# Spin-0 fine structure in a Coulomb field

**Student:** The Klein–Gordon equation is built on the relativistic energy–momentum relation. Why shouldn't it give the fine structure of hydrogen?

**Lecturer:** Let us solve it and compare its levels with those of a spin-1/2 electron. Our premises are these. The particle has spin 0, mass $m$ and charge $-e$. It moves about a fixed point nucleus of charge $+Ze$, and its sole interaction is the static Coulomb energy

$$V(r)=-\frac{g\hbar c}{r},\qquad g=Z\alpha,\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c}.$$

The energy $E$ includes the rest energy, the time dependence is $e^{-iEt/\hbar}$, and we seek bound states with $0<E<mc^2$. We take $0<g<1/2$ and require both $|\psi|^2$ and $|\nabla\psi|^2$ to have finite integrals over space.

Minimal coupling replaces $E$ by $E-V$ in $E^2=p^2c^2+m^2c^4$. With $\mathbf p=-i\hbar\nabla$ this gives

$$(E-V)^2\psi=\left(m^2c^4-\hbar^2c^2\nabla^2\right)\psi. \tag{1}$$

**Student:** That is quadratic in the energy and in the potential. I don't see how the Schrödinger method can carry over.

**Lecturer:** The potential is central, so we can still write $\psi=[u(r)/r]\,Y_{lm_l}(\theta,\varphi)$. The Laplacian then acts on $u$ as $d^2/dr^2-l(l+1)/r^2$. Expanding the square in (1) and dividing by $\hbar^2c^2$ gives

$$\frac{d^2u}{dr^2}+\left[\frac{E^2-m^2c^4}{\hbar^2c^2}+\frac{2Eg}{\hbar c\,r}-\frac{l(l+1)-g^2}{r^2}\right]u=0.$$

The cross term of $(E-V)^2$ supplies a $1/r$ attraction, and $V^2$ merges with the centrifugal term. Now define

$$\kappa=\frac{\sqrt{m^2c^4-E^2}}{\hbar c},\qquad \rho=2\kappa r,\qquad \lambda=\frac{gE}{\sqrt{m^2c^4-E^2}},$$

$$K=l+\tfrac12,\qquad \nu=\sqrt{K^2-g^2}.$$

Since $l(l+1)-g^2=\nu^2-\tfrac14$, division by $4\kappa^2$ leaves

$$\frac{d^2u}{d\rho^2}+\left[\frac{\lambda}{\rho}-\frac14-\frac{\nu^2-\frac14}{\rho^2}\right]u=0. \tag{2}$$

This has the form of the Schrödinger radial equation for a Coulomb field, with $\nu$ in place of $l+\tfrac12$. Near the origin the last term dominates, so $u\sim\rho^{1/2\pm\nu}$.

**Student:** And you will discard the lower sign as not normalisable. But for $l=0$ we have $\nu<1/2$, so both solutions are square integrable.

**Lecturer:** They are, and that is why the premises include the gradient. Near the origin $\psi\sim r^{-1/2\pm\nu}$, so the integral of $|\nabla\psi|^2$ behaves as

$$\int_0 \left(r^{-3/2\pm\nu}\right)^2 r^2\,dr=\int_0 \left(r^{\pm\nu}\right)^2\,\frac{dr}{r}.$$

It converges for the upper sign and diverges for the lower. The same integral explains the bound on $g$. For $l=0$ and $g\ge1/2$, the index $\nu$ is zero or imaginary and the integral diverges for either sign, so no $s$ state meets our conditions.

**Student:** All right. What quantises the energy?

**Lecturer:** The condition at infinity. At large $\rho$, the solutions of (2) go as $e^{\pm\rho/2}$ times a power. Put

$$u=\rho^{1/2+\nu}e^{-\rho/2}\,w(\rho).$$

The terms in $1/\rho^2$ and the constant terms cancel, and with primes for $d/d\rho$ we are left with

$$\rho w''+(1+2\nu-\rho)\,w'-\left(\tfrac12+\nu-\lambda\right)w=0.$$

Insert $w=\sum_{k\ge0}a_k\rho^k$ with $a_0\neq0$ and collect the coefficient of $\rho^k$:

$$a_{k+1}=\frac{k+\frac12+\nu-\lambda}{(k+1)(k+1+2\nu)}\,a_k. \tag{3}$$

If the series does not terminate, $a_{k+1}/a_k$ approaches $1/k$. Then $w$ grows as $e^{\rho}$ times a power, and $u$ is not normalisable. So the numerator must vanish at some $k=n_r=0,1,2,\dots$, which means $\lambda=n_r+\tfrac12+\nu$. With the principal quantum number $n=n_r+l+1$, this reads

$$\lambda=n-\delta,\qquad \delta=K-\sqrt{K^2-g^2}, \tag{4}$$

where $l=0,1,\dots,n-1$. Squaring the definition of $\lambda$ gives $E^2(\lambda^2+g^2)=m^2c^4\lambda^2$, and the positive root is

$$E=mc^2\left[1+\frac{g^2}{\left(n-K+\sqrt{K^2-g^2}\right)^2}\right]^{-1/2}. \tag{5}$$

**Student:** I can't recognise the Bohr levels in that, let alone a fine structure.

**Lecturer:** Expand in $g^2$ at fixed $n$ and $K$. From (4), $\delta=\tfrac12(g^2/K)+O(g^4)$, so

$$x\equiv\frac{g^2}{(n-\delta)^2}=\frac{g^2}{n^2}\left[1+\frac{2\delta}{n}+O(g^4)\right]=\frac{g^2}{n^2}+\frac{g^4}{n^3K}+O(g^6).$$

Next use $(1+x)^{-1/2}=1-\tfrac12x+\tfrac38x^2+O(x^3)$. At order $g^4$, the linear term contributes $-g^4/(2n^3K)$ and the quadratic term contributes $3g^4/(8n^4)$. Restoring $g=Z\alpha$ and $K=l+\tfrac12$,

$$\boxed{E=mc^2\left[1-\frac{(Z\alpha)^2}{2n^2}-\frac{(Z\alpha)^4}{2n^4}\left(\frac{n}{l+\frac12}-\frac34\right)+O\big((Z\alpha)^6\big)\right]} \tag{6}$$

The three terms are the rest energy, the Bohr energy $E_0=-mc^2g^2/(2n^2)$ and the fine-structure shift. Because $l+\tfrac12<n$, the shift is negative. Its magnitude falls as $l$ rises, so within a shell the $s$ level lies lowest and the level with $l=n-1$ lies highest.

**Student:** But I associate fine structure with spin–orbit coupling, and this particle has no spin. What is splitting the levels?

**Lecturer:** The relativistic kinetic energy, as a second calculation shows. The expansion of $\sqrt{m^2c^4+p^2c^2}$ adds $-p^4/(8m^3c^2)$ to the Schrödinger Hamiltonian. An unperturbed state $\psi_0$ obeys $p^2\psi_0=2(E_0-V)\,m\psi_0$. Taking $\langle p^4\rangle$ as the squared norm of $p^2\psi_0$, we find the first-order shift

$$-\frac{\langle(E_0-V)^2\rangle}{2mc^2}=-\frac{E_0^2-2E_0\langle V\rangle+\langle V^2\rangle}{2mc^2}.$$

The virial theorem gives $\langle V\rangle=2E_0$. The Schrödinger Coulomb average $\langle r^{-2}\rangle=(mcg/\hbar)^2/(n^3K)$ gives $\langle V^2\rangle=m^2c^4g^4/(n^3K)$. The shift is therefore

$$-\frac{\langle V^2\rangle-3E_0^2}{2mc^2}=-\frac{mc^2g^4}{2n^4}\left(\frac nK-\frac34\right),$$

which is the whole $g^4$ term of (6). The dependence on $l$ enters through $\langle r^{-2}\rangle$: a state of lower $l$ has the larger average, and so the larger correction.

**Student:** Then we have the Bohr levels and a fine structure of order $\alpha^4$. Where is the disagreement with hydrogen?

**Lecturer:** Hydrogen's electron has spin 1/2, so we describe it by the Dirac equation. For the same fixed point charge, its bound levels are given by the Sommerfeld–Dirac formula. That formula is (5) with

$$K=j+\tfrac12=1,2,\dots,n,$$

where $j$ is the total angular momentum quantum number. Our expansion did not use the particular values of $K$, so it holds for both spectra. Each has $n$ distinct levels in a shell, but for spin 0 the values of $K$ run from $\tfrac12$ to $n-\tfrac12$.

Define the spread $W$ as the highest energy in a shell minus the lowest. At order $g^4$ the term $\tfrac34$ cancels in this difference, leaving

$$W_{\rm KG}=\frac{mc^2g^4}{2n^3}\left(2-\frac{2}{2n-1}\right)=\frac{2(n-1)}{n^3(2n-1)}\,mc^2g^4, \tag{7}$$

$$W_{\rm D}=\frac{mc^2g^4}{2n^3}\left(1-\frac1n\right)=\frac{n-1}{2n^4}\,mc^2g^4. \tag{8}$$

For equal $m$ and $Z$, and for $n\ge2$, their ratio is

$$\boxed{\frac{W_{\rm KG}}{W_{\rm D}}=\frac{4n}{2n-1}} \tag{9}$$

For $n=2$ the Klein–Gordon splitting is $mc^2(Z\alpha)^4/12$ and the Dirac splitting is $mc^2(Z\alpha)^4/32$, a ratio of $8/3$. Since $4n/(2n-1)=2+2/(2n-1)$, the ratio exceeds two in every such shell. With $Z=1$ and the electron mass, the spin-0 equation thus makes each hydrogen multiplet more than twice as wide as the spin-1/2 equation does.

**Student:** That seems backwards. Spin brings an extra interaction, so shouldn't it widen the multiplet?

**Lecturer:** Look at which levels it moves. Subtracting the two expansions at the same $n$ and $l$ gives

$$E_{\rm D}-E_{\rm KG}=\frac{mc^2g^4}{2n^3}\left(\frac1{l+\frac12}-\frac1{j+\frac12}\right).$$

Take $n=2$ and measure energies from the spin-0 $2s$ level in units of $mc^2g^4/96$. The spin-0 levels are then $2s$ at zero and $2p$ at 8. Spin raises $2s_{1/2}$ by 6, lowers $2p_{1/2}$ by 2 and raises $2p_{3/2}$ by 1. The Dirac levels lie at 6, 6 and 9, so the spread falls from 8 units to 3. The multiplet narrows because its bottom rises further than its top.

**Student:** Couldn't I rescue the spin-0 equation by adjusting the mass or the charge?

**Lecturer:** No. In (7) they enter through the product $mc^2g^4$, so changing them multiplies the spreads of all shells by one common factor. By (9), matching the Dirac spread at $n=2$ requires the factor $3/8$, while matching it at $n=3$ requires $5/12$. No single factor does both.

**Student:** Then apply (6) where the orbiting particle does have spin 0. What does it give for the $n=4$ shell of pionic carbon?

**Lecturer:** Model the negative pion as a point particle of spin 0 with an assumed rest energy of 140 MeV. Bind it to a bare, fixed point nucleus with $Z=6$, with the Coulomb energy as the sole interaction. The numbers that follow belong to this model.

The coupling is $g=0.0438$, which satisfies $g<1/2$. The Bohr binding energy for $n=4$ is $-E_0$ = 8.39 keV, and the fine-structure scale is $mc^2g^4/(2n^4)$ = 1.005 eV. The table gives the shift $E-mc^2-E_0$ from the expansion (6) and from the closed formula (5).

| Level | $n/K-3/4$ | Shift from (6), eV | Shift from (5), eV |
|---|---|---|---|
| $4s$ | $29/4$ | -7.286 | -7.305 |
| $4p$ | $23/12$ | -1.926 | -1.927 |
| $4d$ | $17/20$ | -0.854 | -0.854 |
| $4f$ | $11/28$ | -0.395 | -0.395 |

The spread from $4s$ to $4f$ is 6.89 eV by (7) and 6.91 eV by (5), so the orders beyond $g^4$ add 0.29 percent. A spin-1/2 particle of the same mass and charge would have a spread of 3.01 eV by (8). At order $g^4$, the model pion's $n=4$ multiplet is therefore wider by the factor $16/7$, or 2.29, as (9) requires.

Compare the spin-0 and spin-1/2 levels of this shell on the curve they share, the $g^4$ shift as a function of $K$ for $n=4$, $Z=6$ and $mc^2$ = 140 MeV. Spin 0 takes the half-integer values of $K$ and spin 1/2 the integer values, so spin moves each point half a unit to the right. The curve is steep at small $K$ and nearly flat at large $K$, so the bottom of the multiplet rises by 4.02 eV while its top rises by only 0.14 eV.

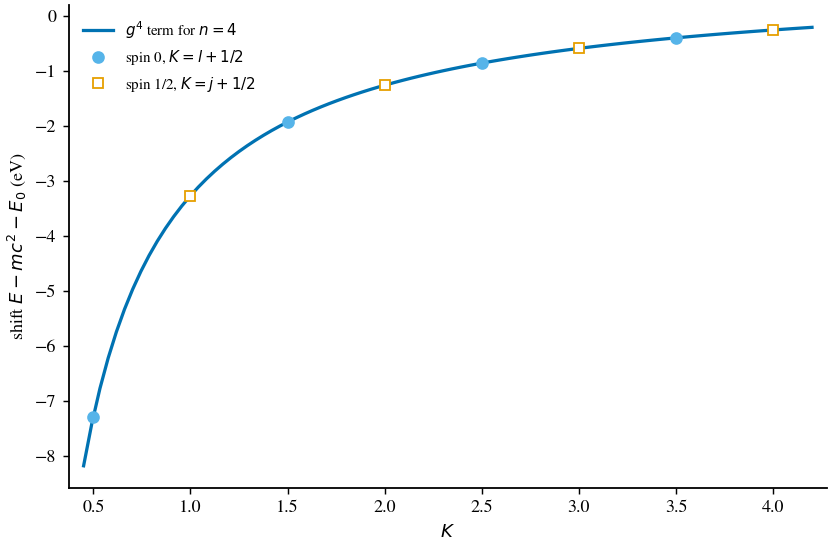

